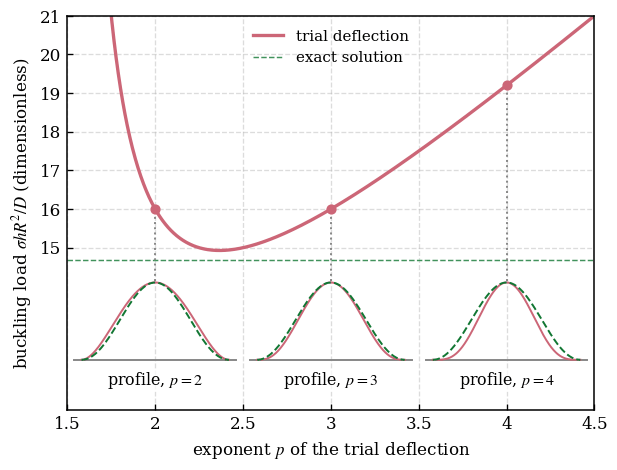

**1. A thin film under equal compression in all in-plane directions has come loose over a disc of radius $R$, clamped at its rim. The buckling load is estimated from a guessed deflection $w=(1-r^2/R^2)^p$. Which $p$ should you choose?**

The one at the bottom of the solid curve. Each guess gives the load

$$\frac{\sigma hR^2}{D}=R^2\,\frac{\int(\nabla^2w)^2\,dA}{\int|\nabla w|^2\,dA},$$

with compressive stress $\sigma$, film thickness $h$ and bending stiffness $D$. In thin-plate theory the true load is the smallest value of this ratio over all clamped shapes. No guess can fall below the dashed line, so lower always means better.

**2. Why does the curve shoot up towards the left edge of the plot?**

Near the rim, the curvature of the guess varies as $(R-r)^{p-2}$. Its square has a finite integral only for $p>3/2$. As $p$ falls towards that limit, the bending energy concentrates at the rim and diverges, even though the shape still meets the clamp with zero height and zero slope.

**3. The dots at $p=2$ and $p=3$ sit at the same height. Are the two guesses wrong in the same way?**

No. Compare the small profiles below them: on the flanks, the solid line runs outside the dashed exact shape for one and inside it for the other. The load alone doesn't show which way a guess errs.

**4. What load does the half-and-half mixture of these two profiles give?**

Both integrals are quadratic in $w$, so cross terms appear. For the sum of the two profiles, with $R=1$ and common factors dropped:

$$\frac{\frac{32}{3}+\frac{48}{5}+2\cdot 8}{\frac23+\frac35+2\cdot\frac35}=\frac{544}{37}\approx14.70$$

Find that height on the axis: it lies below the whole solid curve, almost on the dashed line. The opposite flank errors nearly cancel. Tuning $p$ only searches one family of shapes; mixing two members reaches shapes outside it.